# Rotation operator: active and passive forms and the spinor sign

## Problem and conventions

Axes are right-handed, angles follow the right-hand rule, and repeated Cartesian indices $a,b,c$ are summed. The rotation by $\theta$ about the unit vector $\mathbf n$ is

$$R\mathbf x=\mathbf x\cos\theta+(\mathbf n\times\mathbf x)\sin\theta+\mathbf n(\mathbf n\cdot\mathbf x)(1-\cos\theta).$$

Equivalently $R=\exp(\theta\,\mathbf n\cdot\mathbf A)$, with $A_a\mathbf x=\mathbf e_a\times\mathbf x$. An **active** rotation turns the system in fixed axes. A **passive** rotation turns the axes, $\mathbf e'_a=R\mathbf e_a$, and leaves the system in place. A particle of spin $s$ has a wave function $\psi(\mathbf x)$ with $2s+1$ components.

Derive by two methods the active law, with $D$ a matrix on the spin index,

$$\psi'(\mathbf x)=(U\psi)(\mathbf x)=D(R)\,\psi(R^{-1}\mathbf x),\qquad U=e^{-i\theta\,\mathbf n\cdot\mathbf J/\hbar},\tag{1}$$

the commutators and the law for vector operators,

$$[J_a,J_b]=i\hbar\,\epsilon_{abc}J_c,\tag{2}$$

$$U^\dagger V_aU=R_{ab}V_b,\tag{3}$$

the passive law,

$$\psi_{\rm P}=U^{-1}\psi,\tag{4}$$

and the sign of a full turn on a multiplet of angular momentum $j$,

$$U(\mathbf n,2\pi)=(-1)^{2j}.\tag{5}$$

Apply the results to the d orbitals of a model Cu²⁺ ion, and state what each method assumes.

## Solution, route A: composing infinitesimal rotations

**A1. The exponential.** Rotations preserve transition probabilities. By Wigner's theorem each is represented by a unitary or antiunitary operator, fixed up to a phase. Every rotation is the square of the rotation by half its angle, and the square of either kind of operator is unitary, so $U$ is unitary.

Take $U$ to depend smoothly on $\theta\mathbf n$ near the identity. For a small angle $\delta$,

$$U=1-\frac{i\delta}{\hbar}\,\mathbf n\cdot\mathbf J+O(\delta^2),$$

and unitarity makes $\mathbf J$ Hermitian. Composing $N$ rotations by $\theta/N$ and letting $N\to\infty$ gives $U=e^{-i\theta\,\mathbf n\cdot\mathbf J/\hbar}$.

**A2. The commutators.** The identity

$$\mathbf e_a\times(\mathbf e_b\times\mathbf x)-\mathbf e_b\times(\mathbf e_a\times\mathbf x)=(\mathbf e_a\times\mathbf e_b)\times\mathbf x$$

means $[A_a,A_b]=\epsilon_{abc}A_c$. Four small rotations about coordinate axes therefore compose to

$$R_a(\delta)R_b(\delta)R_a(-\delta)R_b(-\delta)=1+\delta^2\epsilon_{abc}A_c+O(\delta^3).$$

The product of the four corresponding operators must represent this rotation up to a phase, written $e^{-i\delta^2\gamma_{ab}}$ with $\gamma_{ab}$ real. Through order $\delta^2$,

$$1-\frac{\delta^2}{\hbar^2}[J_a,J_b]=1-\frac{i\delta^2}{\hbar}\epsilon_{abc}J_c-i\delta^2\gamma_{ab}.$$

Hence $[J_a,J_b]=i\hbar\epsilon_{abc}J_c+i\hbar^2\gamma_{ab}$. Since $\gamma_{ab}$ is antisymmetric, it equals $\epsilon_{abc}\beta_c$ for some constants $\beta_c$. Renaming $J_c+\hbar\beta_c$ as $J_c$ changes $U$ by a phase and gives (2). Any further shift would bring the constant back, so (2) fixes the phase of $U$.

**A3. Vector operators.** Call $\mathbf V$ a vector operator if a small rotation changes its expectation value, in every state, by $\delta\,\mathbf n\times\langle\mathbf V\rangle$. Expanding $U^\dagger\mathbf VU$ to first order gives

$$\frac i\hbar[\mathbf n\cdot\mathbf J,\mathbf V]=\mathbf n\times\mathbf V,\qquad\text{that is,}\qquad [J_a,V_b]=i\hbar\,\epsilon_{abc}V_c.\tag{6}$$

For finite angles put $\mathbf V(\theta)=U^\dagger\mathbf VU$. Then

$$\frac{d\mathbf V(\theta)}{d\theta}=\frac i\hbar U^\dagger[\mathbf n\cdot\mathbf J,\mathbf V]U=(\mathbf n\cdot\mathbf A)\mathbf V(\theta).$$

The solution with $\mathbf V(0)=\mathbf V$ is $R\mathbf V$, which is (3).

**A4. The wave function.** Position $\hat{\mathbf x}$ and momentum $\hat{\mathbf p}$ are taken to be vector operators. By the canonical commutators they also satisfy (6) with $\mathbf L=\hat{\mathbf x}\times\hat{\mathbf p}$ in place of $\mathbf J$. Thus $\mathbf S=\mathbf J-\mathbf L$ commutes with both. Because $\hat{\mathbf x}$ and $\hat{\mathbf p}$ act irreducibly on scalar functions, Schur's lemma makes each $S_a$ a constant matrix on the spin index. It commutes with $\mathbf L$, so

$$U=D\,e^{-i\theta\,\mathbf n\cdot\mathbf L/\hbar},\qquad D=e^{-i\theta\,\mathbf n\cdot\mathbf S/\hbar}.$$

With $\hat{\mathbf p}=-i\hbar\nabla$, the function $\chi=e^{-i\theta\,\mathbf n\cdot\mathbf L/\hbar}\psi$ obeys

$$\partial_\theta\chi+(\mathbf n\times\mathbf x)\cdot\nabla\chi=0.$$

It is therefore constant along each curve $\mathbf x=R(\mathbf n,\theta)\mathbf x_0$, and $\chi(\mathbf x)=\psi(R^{-1}\mathbf x)$. This completes (1).

**A5. The passive form.** The basis kets of the turned axes are $|k'\rangle=U|k\rangle$. The unchanged state has components $\langle k'|\psi\rangle=\langle k|U^{-1}|\psi\rangle$ in this basis, which is (4). An unchanged operator $H$ has the matrix of $U^{-1}HU$.

**A6. The sign.** Choose $z$ along $\mathbf n$. By (2), $\mathbf J^2$ commutes with $\mathbf J$, and $J_\pm=J_x\pm iJ_y$ shifts the eigenvalue $\hbar m$ of $J_z$ by $\pm\hbar$. For a normalised joint eigenstate with $\mathbf J^2=\hbar^2\lambda$,

$$\|J_\pm|m\rangle\|^2=\hbar^2[\lambda-m(m\pm1)]\ge0.$$

The ladder must therefore end in both directions. Its top $m=j$ gives $\lambda=j(j+1)$. Its bottom $m_0\le j$ obeys $m_0(m_0-1)=j(j+1)$, so $m_0=-j$. The number of steps, $2j$, is an integer, and so is $j-m$. On every state of the multiplet,

$$U(\mathbf n,2\pi)=e^{-2\pi im}=e^{-2\pi ij}=(-1)^{2j},$$

which is (5).

## Solution, route B: constructing finite rotations from SU(2)

**B1. Rotations as two-by-two matrices.** With the Pauli matrices $\boldsymbol\sigma$, every element of SU(2) has the form

$$u(\mathbf n,\theta)=\cos\frac\theta2-i\,\boldsymbol\sigma\cdot\mathbf n\,\sin\frac\theta2 .$$

The product rule $(\boldsymbol\sigma\cdot\mathbf q)(\boldsymbol\sigma\cdot\mathbf r)=\mathbf q\cdot\mathbf r+i\boldsymbol\sigma\cdot(\mathbf q\times\mathbf r)$ gives

$$u(\boldsymbol\sigma\cdot\mathbf x)u^\dagger=\boldsymbol\sigma\cdot\Big[\mathbf x\cos^2\frac\theta2+(\mathbf n\times\mathbf x)\sin\theta+\big(2\mathbf n(\mathbf n\cdot\mathbf x)-\mathbf x\big)\sin^2\frac\theta2\Big]=\boldsymbol\sigma\cdot R\mathbf x.\tag{7}$$

Products of the matrices $u$ thus correspond to products of rotations, and $u$ and $-u$ give the same $R$.

**B2. The spin matrices.** Let $\zeta=(\xi,\eta)$ be a complex row vector. On homogeneous polynomials of degree $2s$ in $\xi,\eta$ define

$$[D(u)f](\zeta)=f(\zeta u).$$

Substitution shows $D(u_1)D(u_2)=D(u_1u_2)$. Declare orthonormal the $2s+1$ monomials

$$f_m=\frac{\xi^{s+m}\eta^{s-m}}{\sqrt{(s+m)!\,(s-m)!}},\qquad m=-s,\dots,s.$$

For a second row vector $\omega$, the binomial theorem gives

$$\sum_m f_m(\zeta)f_m(\omega)^*=\frac{(\zeta\omega^\dagger)^{2s}}{(2s)!}.$$

This sum is unchanged when both row vectors are multiplied by $u$, so $D$ is unitary. Differentiating $f(\zeta u)$ at $\theta=0$ gives $-i\,\mathbf n\cdot\mathbf S f/\hbar$, with

$$S_z=\frac\hbar2(\xi\partial_\xi-\eta\partial_\eta),\qquad S_x+iS_y=\hbar\,\xi\partial_\eta,\qquad S_x-iS_y=\hbar\,\eta\partial_\xi.$$

In particular $S_zf_m=\hbar m f_m$.

**B3. The active law.** Turning the system carries the value of the field from $\mathbf x$ to $R\mathbf x$ and turns its spin components: $\psi'(R\mathbf x)=D(u)\psi(\mathbf x)$. Hence

$$[U(u)\psi](\mathbf x)=D(u)\,\psi(R^{-1}\mathbf x).$$

The operator $U$ is unitary because $D$ is unitary and $\det R=1$. Since $R_2^{-1}R_1^{-1}=(R_1R_2)^{-1}$, it obeys $U(u_1)U(u_2)=U(u_1u_2)$.

At fixed $\mathbf n$ the operators form a continuous one-parameter group, and Stone's theorem makes them the exponential of their generator. The chain rule gives

$$\partial_\theta(U\psi)\big|_{\theta=0}=-\frac i\hbar\,\mathbf n\cdot\mathbf S\,\psi-(\mathbf n\times\mathbf x)\cdot\nabla\psi=-\frac i\hbar\,\mathbf n\cdot(\mathbf S+\mathbf L)\psi,$$

with $\mathbf L=-i\hbar\,\mathbf x\times\nabla$. This proves (1) with $\mathbf J=\mathbf L+\mathbf S$.

**B4. Vector operators.** Here call $\mathbf V$ a vector operator if rotating its component along any unit vector $\mathbf q$ yields its component along $R\mathbf q$:

$$U(\mathbf q\cdot\mathbf V)U^\dagger=(R\mathbf q)\cdot\mathbf V.\tag{8}$$

For the inverse rotation this reads $U^\dagger(\mathbf q\cdot\mathbf V)U=(R^{-1}\mathbf q)\cdot\mathbf V=\mathbf q\cdot R\mathbf V$. Since $\mathbf q$ is arbitrary, (3) follows. Position satisfies (8), because by B3 the operator $U(\mathbf q\cdot\hat{\mathbf x})U^\dagger$ multiplies $\psi$ by $\mathbf q\cdot R^{-1}\mathbf x=(R\mathbf q)\cdot\mathbf x$.

**B5. The commutators.** Equation (7) implies $u\,u(\mathbf q,\varphi)\,u^\dagger=u(R\mathbf q,\varphi)$. Apply $U$ to this relation and differentiate at $\varphi=0$. The result is (8) with $\mathbf V=\mathbf J$. Differentiate once more, at $\theta=0$, with $\mathbf n=\mathbf e_a$ and $\mathbf q=\mathbf e_b$:

$$-\frac i\hbar[J_a,J_b]=(\mathbf e_a\times\mathbf e_b)\cdot\mathbf J.$$

This is (2).

**B6. The passive form.** The point with coordinates $\mathbf x'$ in the turned axes has coordinates $R\mathbf x'$ in the old ones. The turned spin basis is $Df_m$, so spin components are multiplied by $D^{-1}$. Therefore

$$\psi_{\rm P}(\mathbf x')=D^{-1}\psi(R\mathbf x')=(U^{-1}\psi)(\mathbf x'),$$

which is (4).

**B7. The sign.** A full turn has $u(\mathbf n,2\pi)=-1$ and $R=1$. By the classification of the irreducible representations of SU(2), a multiplet $j$ is equivalent to the polynomials of degree $2j$. Homogeneity gives $f(-\zeta)=(-1)^{2j}f(\zeta)$, which is (5). Likewise $D(-u)=(-1)^{2s}D(u)$. For half-integer $s$ the symbol $D(R)$ in (1) is thus fixed by $R$ up to a sign, and the pair $(\mathbf n,\theta)$ settles that sign.

## Application: Cu²⁺ in rotated crystal axes

Model the ion as nine electrons in a d shell, with the singly occupied spin orbital $d_1$, spin up along $z$. With a common radial factor $g(r)$, use the orthonormal pair

$$d_1=d_{x^2-y^2}=\tfrac12(x^2-y^2)\,g(r),\qquad d_2=d_{xy}=xy\,g(r).$$

Rotate about $z$.

*By route A.* The generator gives $L_zd_1=2i\hbar d_2$ and $L_zd_2=-2i\hbar d_1$. In the basis $(d_1,d_2)$,

$$e^{-i\theta L_z/\hbar}=\begin{pmatrix}\cos2\theta&-\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix}.$$

*By route B.* Substituting $x\to x\cos\theta+y\sin\theta$ and $y\to-x\sin\theta+y\cos\theta$ gives $d_1\to d_1\cos2\theta+d_2\sin2\theta$, the first column of this matrix.

The spin contributes $e^{-i\theta/2}$, so

$$U\,|d_1\uparrow\rangle=e^{-i\theta/2}\big(\cos2\theta\,|d_1\uparrow\rangle+\sin2\theta\,|d_2\uparrow\rangle\big).$$

The passive form follows from $\theta\to-\theta$, with the orbitals referred to the new axes. For an angle of 20°:

| Operation | Coefficient of $d_1$ | Coefficient of $d_2$ | Spin phase |
|---|---|---|---|
| Crystal turned (active) | 0.766 | 0.643 | -10.0° |
| Axes turned (passive) | 0.766 | −0.643 | 10.0° |

Let the spin-independent crystal field on this pair be $H=\tfrac12\Delta\,\mathrm{diag}(1,-1)$, with an assumed model splitting $\Delta$ of 1.5 eV. In the turned axes,

$$U^{-1}HU=\frac\Delta2\begin{pmatrix}\cos4\theta&-\sin4\theta\\-\sin4\theta&-\cos4\theta\end{pmatrix}.$$

The model's diagonal elements are ±0.130 eV and its off-diagonal element is −0.739 eV. The eigenvalues remain $\pm\Delta/2$, and the upper eigenvector is the passive column $(\cos2\theta,-\sin2\theta)^{\mathsf T}$.

The splitting passes from the diagonal to the off-diagonal element and back as the axes turn, as the plot of $\tfrac12\Delta\cos4\theta$ and $-\tfrac12\Delta\sin4\theta$ at a fixed $\Delta$ of 1.5 eV shows. At 22.5° the matrix is purely off-diagonal, and at 45° it is diagonal again, with the two orbitals exchanged. The squares of the two curves add to $\Delta^2/4$ at every angle, so turning the axes leaves the energies unchanged.

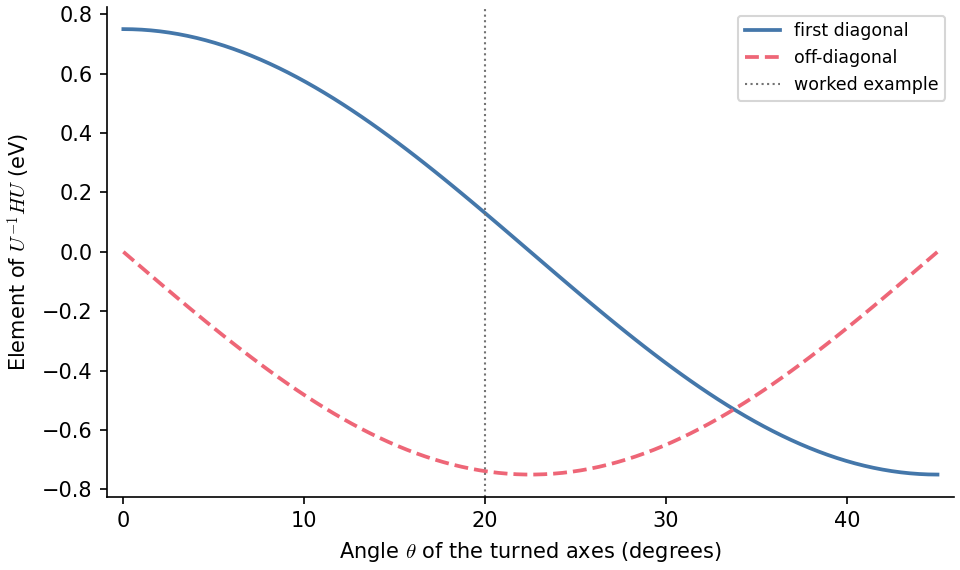

At $\theta=2\pi$ each d orbital returns to itself and each electron spin contributes $-1$. The nine-electron state acquires $(-1)^9=-1$. This agrees with (5) for $j=3/2$ and $j=5/2$, the multiplets of one hole with $l=2$ and $s=1/2$.

## What each route assumes

**Route A** assumes that rotations preserve transition probabilities, compose up to a phase, and act smoothly near the identity. It takes $\mathbf J^2$ and $J_z$ to have normalisable joint eigenstates, and it defines vector operators by their first-order change. The phase of $U$ is fixed by requiring (2) without an added constant. The wave-function law needs the further premise that position and momentum are canonical vector operators. The allowed values of $j$ and the sign (5) are derived from the algebra, without reference to a wave function.

**Route B** assumes that states are square-integrable fields whose components carry a representation of SU(2), and that a rotation transports these fields point by point. The first equality in (1) thus expresses its premise, and the composition law holds without a phase by construction. It defines vector operators through finite rotations and uses Stone's theorem and the classification of SU(2) representations. The generator $\mathbf L+\mathbf S$ and the commutators (2) are derived.

**Both routes** take operator identities on a common dense domain that the generators and rotations preserve. Neither uses a Hamiltonian, so (1) to (5) hold for the ion in a crystal field that is not rotationally invariant.